HYSTERESIS OF A COHERENT HYDRIDE PLATEAU

A metal that takes up hydrogen without losing the continuity of its lattice begins to form hydride at one gas pressure, p_abs, and begins to give it up at a lower one, p_des. For an isotropic solid whose two phases have equal elastic moduli, the limiting hysteresis is

ln(p_abs/p_des) = 4 v M e² D/(kT),  M = E/(1−ν).

This page derives the result twice, first from the energy of a whole composition pattern and then from the stress in a single thin plate. A model of coherent niobium hydride supplies numbers.

1. CONVENTIONS AND COMMON PREMISES

c is the occupancy: the fraction of hydrogen sites that are filled.
v is the volume of solid per hydrogen site, filled or empty, held fixed as a reference volume.
e is the linear strain per unit occupancy. Free of stress, the lattice has the strain e c in every direction, measured from the empty lattice.
E and ν are Young's modulus and Poisson's ratio, independent of c.
f(c) is the free energy per site of a uniform, stress-free solid at temperature T.
c₁ and c₂ are the occupancies of the dilute phase and the hydride in coherent coexistence, and D = c₂ − c₁.
A = v M e² is an energy per site.
μ is the chemical potential per hydrogen atom. Tension is positive stress.

The gas is ideal H₂, so that

μ = ½ [μ° + kT ln(p/p°)].

Strains are small and elasticity is linear. The outer surface carries no traction, which leaves out the mechanical load of the gas. The interfaces stay coherent, and their own energy is left out. Exactly one pair c₁ < c₂ satisfies the coexistence conditions found below. Finally, f″ > 0 for all c ≤ c₁ and all c ≥ c₂, so that each uniform phase is stable against exchange of hydrogen with the gas until its transformation begins.

"Limiting" has a definite meaning here: a transformation begins when the first small amount of the new phase costs no free energy. No thermally activated crossing of a barrier is included.

2. ROUTE A: ENERGY OF A COMPOSITION PATTERN

Step A1. Elastic energy of one wave.

Take a large body with a periodic occupancy pattern

c(r) = c̄ + Σ c_k exp(i k·r),

where the sum runs over k ≠ 0. The average strain relaxes to e c̄ and costs nothing. Each wave, with unit direction n = k/|k|, may displace the lattice along n. Per unit amplitude of the wave, let the resulting total strain be s nᵢnⱼ. The elastic strain is the total strain minus the stress-free strain:

s nᵢnⱼ − e δᵢⱼ.

Its trace is s − 3e and its sum of squares is (s − e)² + 2e². With Lamé constants λ and Γ, the energy per volume and per |c_k|² is

w(s) = ½ λ (s − 3e)² + Γ [(s − e)² + 2e²].

A displacement perpendicular to n would add a positive shear term and no cross term, so it is zero at the minimum. Setting dw/ds = 0 gives

s = e (3λ + 2Γ)/(λ + 2Γ).

Hence s − 3e = −4Γe/(λ + 2Γ) and s − e = 2λe/(λ + 2Γ). Inserting both,

w = e² [4λΓ/(λ + 2Γ) + 2Γ] = e² · 2Γ(3λ + 2Γ)/(λ + 2Γ).

Since E = Γ(3λ + 2Γ)/(λ + Γ) and 1 − ν = (λ + 2Γ)/[2(λ + Γ)], the last fraction is E/(1−ν). Thus w = M e², whatever the direction of the wave.

Step A2. Elastic energy of the pattern.

With uniform moduli, waves of different k do not mix in the energy, so their contributions add. Parseval's theorem turns the sum of |c_k|² into the variance of c. The elastic energy per site is therefore

A (⟨c²⟩ − c̄²),

where ⟨ ⟩ is the volume average. For two phases with hydride fraction ω this becomes A ω(1−ω) D². The shape and arrangement of the regions have dropped out.

Step A3. Free energy in contact with the gas.

At fixed T and μ the solid minimises, per site,

Φ = ⟨f(c)⟩ + A(⟨c²⟩ − c̄²) − μ c̄.

Define g(c) = f(c) + A c². Then

Φ = ⟨g(c)⟩ − A c̄² − μ c̄.

First hold c̄ fixed and let hydrogen redistribute inside the solid. Only ⟨g⟩ can change, and its minimum follows from the common tangent to g:

g′(c₁) = g′(c₂) = m,
g(c₂) − g(c₁) = m D.

The coexisting occupancies thus stay fixed while ω changes. Between them,

Φ(c̄) = g(c₁) + m(c̄ − c₁) − A c̄² − μ c̄.

Its second derivative is −2vMe², which is negative. A two-phase state in contact with the gas is therefore no minimum: the solid runs to one side or the other.

Step A4. The two thresholds.

During absorption the dilute phase follows f′(c) = μ until c reaches c₁. Hydride begins to form when the slope of Φ on the two-phase side of c₁ falls to zero:

m − 2Ac₁ − μ = 0,  so  μ_abs = m − 2Ac₁.

During desorption the hydride follows its own branch down to c₂. The dilute phase begins to form when the slope at c₂ rises to zero:

m − 2Ac₂ − μ = 0,  so  μ_des = m − 2Ac₂.

Subtracting,

μ_abs − μ_des = 2AD.

Step A5. Pressures.

The gas relation gives μ_abs − μ_des = ½ kT ln(p_abs/p_des). Therefore

ln(p_abs/p_des) = 4AD/(kT) = 4 v M e² D/(kT).

The barrier between the thresholds also follows. Halfway between them, at μ = m − A(c₁ + c₂),

Φ(c̄) − Φ(c₁) = A (c̄ − c₁)(c₂ − c̄).

The maximum lies A D²/4 per site above the uniform state at c₁. Since μ is below μ_abs = f′(c₁), the dilute phase in equilibrium with the gas has a lower occupancy c₀, given by f′(c₀) = μ. Measured from this phase, the barrier per site is

B = A D²/4 + [f(c₁) − μ c₁] − [f(c₀) − μ c₀].

For N sites transforming along this path the barrier is N B, proportional to the size of the body.

3. ROUTE B: STRESS AND EQUILIBRIUM OF ONE THIN PLATE

This route uses neither Fourier waves nor the energy of a finite mixture. It places the first thin plate of new phase in a very large matrix and balances hydrogen and lattice sites across the interface.

Step B1. Hydrogen in a stressed lattice.

At fixed stress, adding hydrogen expands the lattice against that stress. The part of the Gibbs energy per site that depends on c is

f(c) − v e c (σxx + σyy + σzz).

With composition-independent moduli, the remaining elastic term depends on stress alone. Differentiation gives

μ = f′(c) − v e (σxx + σyy + σzz).

Tension lowers the chemical potential at given occupancy, and compression raises it.

Step B2. First hydride plate.

Let the matrix have occupancy c₁ and the plate c₂, with the plate normal along z. The matrix is so large that it remains unstressed. Coherence forces the plate to share the matrix's in-plane strain e c₁, whereas its stress-free strain is e c₂. The in-plane elastic strain is thus −eD. The normal traction is zero, so Hooke's law reads −eD = (1−ν)σ/E, and

σxx = σyy = −M e D,  σzz = 0.

The stored elastic energy per plate site is

v · ½ · 2 · (M e D)(e D) = A D².

Hydrogen must be in equilibrium with the gas in both regions:

f′(c₁) = μ_abs,                      (1)
f′(c₂) + 2AD = μ_abs.             (2)

Now let the plate grow by one site at the expense of the matrix. The site takes D atoms from the gas. The interface transmits no traction, and the outer surface is free, so neither contributes work. Reversible growth requires

f(c₂) + A D² − f(c₁) = μ_abs D.    (3)

Using (1) to remove μ_abs from (2) and (3),

f′(c₁) − f′(c₂) = 2AD,              (4)
f(c₂) − f(c₁) = f′(c₁) D − A D².   (5)

Step B3. First dilute plate.

For desorption the matrix is hydride with occupancy b₂, and the plate is dilute with occupancy b₁. Put d = b₂ − b₁. The plate is now stretched, with σxx = σyy = +M e d. Hydrogen equilibrium gives

f′(b₂) = μ_des,
f′(b₁) − 2Ad = μ_des.

A site passing from matrix to plate releases d atoms, so reversible growth requires

f(b₁) + A d² − f(b₂) = −μ_des d.

Insert μ_des = f′(b₁) − 2Ad into this condition:

f(b₂) − f(b₁) = f′(b₁) d − A d².

The two hydrogen conditions also give f′(b₁) − f′(b₂) = 2Ad. These are equations (4) and (5) with b in place of c. Because exactly one pair satisfies them, b₁ = c₁, b₂ = c₂ and d = D.

Step B4. Difference of the thresholds.

Each threshold is the chemical potential of an unstressed matrix. With (4),

μ_abs − μ_des = f′(c₁) − f′(c₂) = 2AD.

One H₂ molecule supplies two atoms, so the difference per molecule is 4AD. For an ideal gas at constant temperature, the chemical potential per molecule differs by kT ln(p_abs/p_des) between the two pressures. Equating them,

ln(p_abs/p_des) = 4 v M e² D/(kT).

4. COHERENT NIOBIUM HYDRIDE AS AN ISOTROPIC MODEL

The room-temperature elastic constants of bcc niobium are C11 = 246.5 GPa, C12 = 134.5 GPa and C44 = 28.73 GPa (compiled values, D. N. Blaschke). The model assigns isotropic moduli by the Voigt average and gives the hydride the same moduli:

K = (C11 + 2 C12)/3 = 172 GPa,
Γ = (C11 − C12 + 3 C44)/5 = 39.6 GPa,
M = 18/(3/Γ + 4/K) = 182 GPa.

The remaining material parameters are assumed: v = 18 Å³, e = 0.05 and an interaction energy Ω = 150 meV. The temperature is 300 K. The free energy is that of a regular solution,

f(c) = kT [c ln c + (1−c) ln(1−c)] + Ω c(1−c).

A further term linear in c would shift both thresholds equally and leave their difference unchanged.

Adding A c² to f replaces Ω by Ω − A, apart from a linear term. The common tangent is then symmetric about c = ½, with c₁ = (1−D)/2 and c₂ = (1+D)/2. Its nonzero solution obeys

D = tanh[(Ω − A) D/(2kT)].

The model gives:

A = 51.1 meV per site
c₁ = 0.0259
c₂ = 0.9741
D = 0.9482
μ_abs − μ_des = 96.9 meV per atom
ln(p_abs/p_des) = 7.50
p_abs/p_des = 1800

The first hydride plate carries an in-plane compression of 8.62 GPa under the premise of linear, coherent elasticity. Halfway between the thresholds the dilute phase has the occupancy c₀ = 0.0031, and the barrier is B = 12.2 meV per site. These results belong to the model, since they rest on assumed parameters.

The plot below shows Φ(c̄) of the model, measured from its value at c₁, for three chemical potentials at 300 K and Ω = 150 meV. At μ_abs the curve is level at c₁ and falls all the way to the hydride, while at μ_des it is level at c₂ and falls all the way to the dilute phase. Halfway between the thresholds a hump separates the two phases, with its top 11.5 meV per site above the uniform state at c₁.

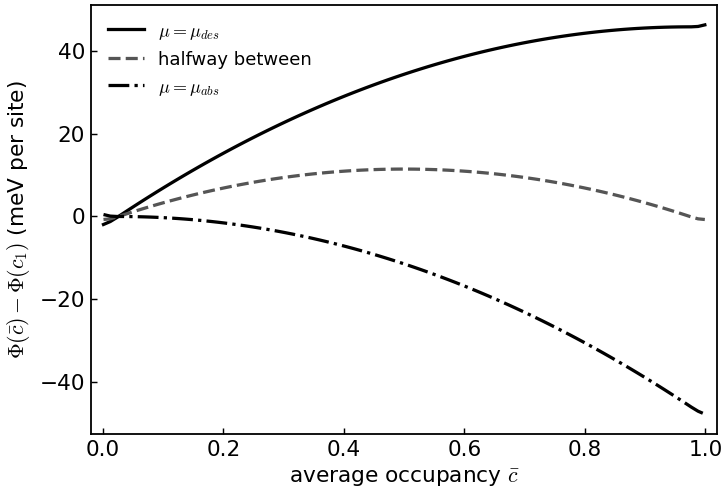

The stability premise also holds. For this f, f″(c)/2 = kT/[2c(1−c)] − Ω is smallest at c = ½ and grows towards either end. It is positive at c₁, hence also at c₂ and throughout both outer ranges.

Two other occupancy differences must not be mistaken for D.

First, the common tangent to f itself describes phases that coexist without stress. In the model it gives a difference of 0.9938, larger than D. Inserting it in the hysteresis formula would give a pressure ratio of 2580 instead of 1800.

Second, filling at constant p_abs does not stop at c₂. There f′(c₂) = μ_des, which lies below μ_abs, so Φ still falls with increasing c. Filling stops where f′(c) = μ_abs, at c = 0.9995 in the model. The occupancy jump at constant pressure is therefore larger than D.

5. WHAT EACH ROUTE ASSUMES

Both routes use the premises of section 1: isotropic linear elasticity, equal moduli, a strain linear in occupancy, coherent interfaces without interface energy, a traction-free outer surface, a single coexistence pair, stable outer branches and ideal H₂.

Route A further assumes a large body with a periodic pattern, and hydrogen that redistributes internally to the minimum at each average occupancy. In return it covers every arrangement of the two phases within that pattern. It also shows why a partly transformed solid runs on at constant pressure, and it gives the barrier.

Route B further assumes that the first new phase is a thin flat plate in a matrix large enough to remain unstressed. It needs local equilibrium of hydrogen and reversible transfer of sites at the interface. It fixes the two starting points without describing the states between them, and it does not show that other shapes give the same thresholds. Route A supplies that step for periodic patterns.

The factor 4 has the same two sources in both routes. The thresholds differ by 2AD per hydrogen atom, and each gas molecule contains two atoms.